A 2.9 µm insulating film, with model parameters close to those of HfO₂, carries a space-charge-limited electron current at 300 K. Its traps lie at a single depth $E_t$ below the conduction band. The calculation varies this depth at fixed trap density; $V_{TFL}$ marks the voltage for filling the traps.

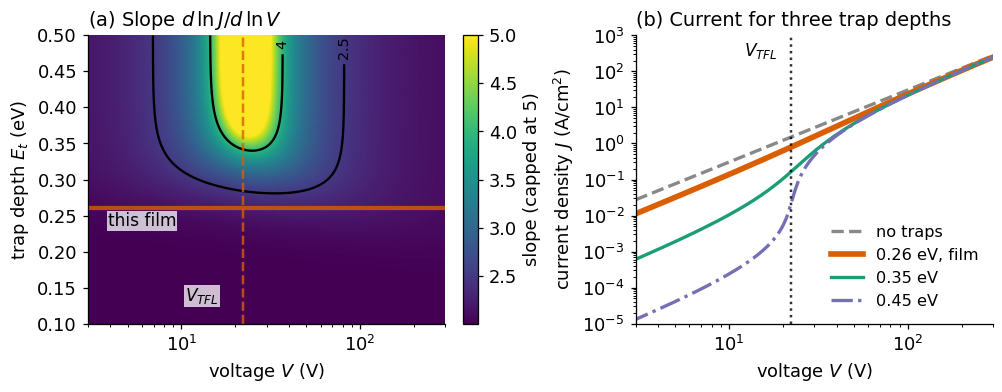

**Exercise**

An experimenter fits the film's current with the trap-free law $J=\tfrac98\,\varepsilon\mu V^2/d^3$ ($\varepsilon$ permittivity, $\mu$ mobility, $d$ thickness).

1. What fraction of the true mobility does the fit give at 3 V?
2. The experimenter decides that traps matter only if the log–log slope exceeds 2.5 somewhere between 3 and 300 V. Does this film pass as trap-free? What is the shallowest trap the test detects, and roughly what share of the injected electrons is free at 3 V for that depth?
3. Which end of the sweep gives the better mobility, and why does the slope give so little warning?

**Solution**

1. At the left edge of panel (b), the orange curve reads about 0.012 A/cm² and the dashed one 0.027 A/cm². The fitted mobility is $0.012/0.027\approx0.44$ of the true one.

2. The film passes: its line in panel (a) runs below the 2.5 contour at every voltage. That contour bottoms out near 0.28 eV.

   At low voltage, the current ratio approximates the free share. For the film, free to trapped is therefore $0.44/0.56\approx0.79$. While most traps are empty, this ratio scales as $e^{-E_t/kT}$. Going 0.02 eV deeper, with $kT=0.0259$ eV, multiplies it by 0.46, giving 0.36. The free share is $0.36/1.36\approx0.27$. The test can thus miss traps that hold nearly three quarters of the injected charge.

3. The high-voltage end: there the orange and dashed curves nearly merge, because the filled traps hold only a small part of the charge. Between the two ends, the film's current must make up a factor of about $1/0.44\approx2.3$. Spread over two decades of voltage, this raises the mean slope by only $\log_{10}(2.3)/2\approx0.18$. A slope near 2 shows that the free share changes slowly, not that it is close to one.

The calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
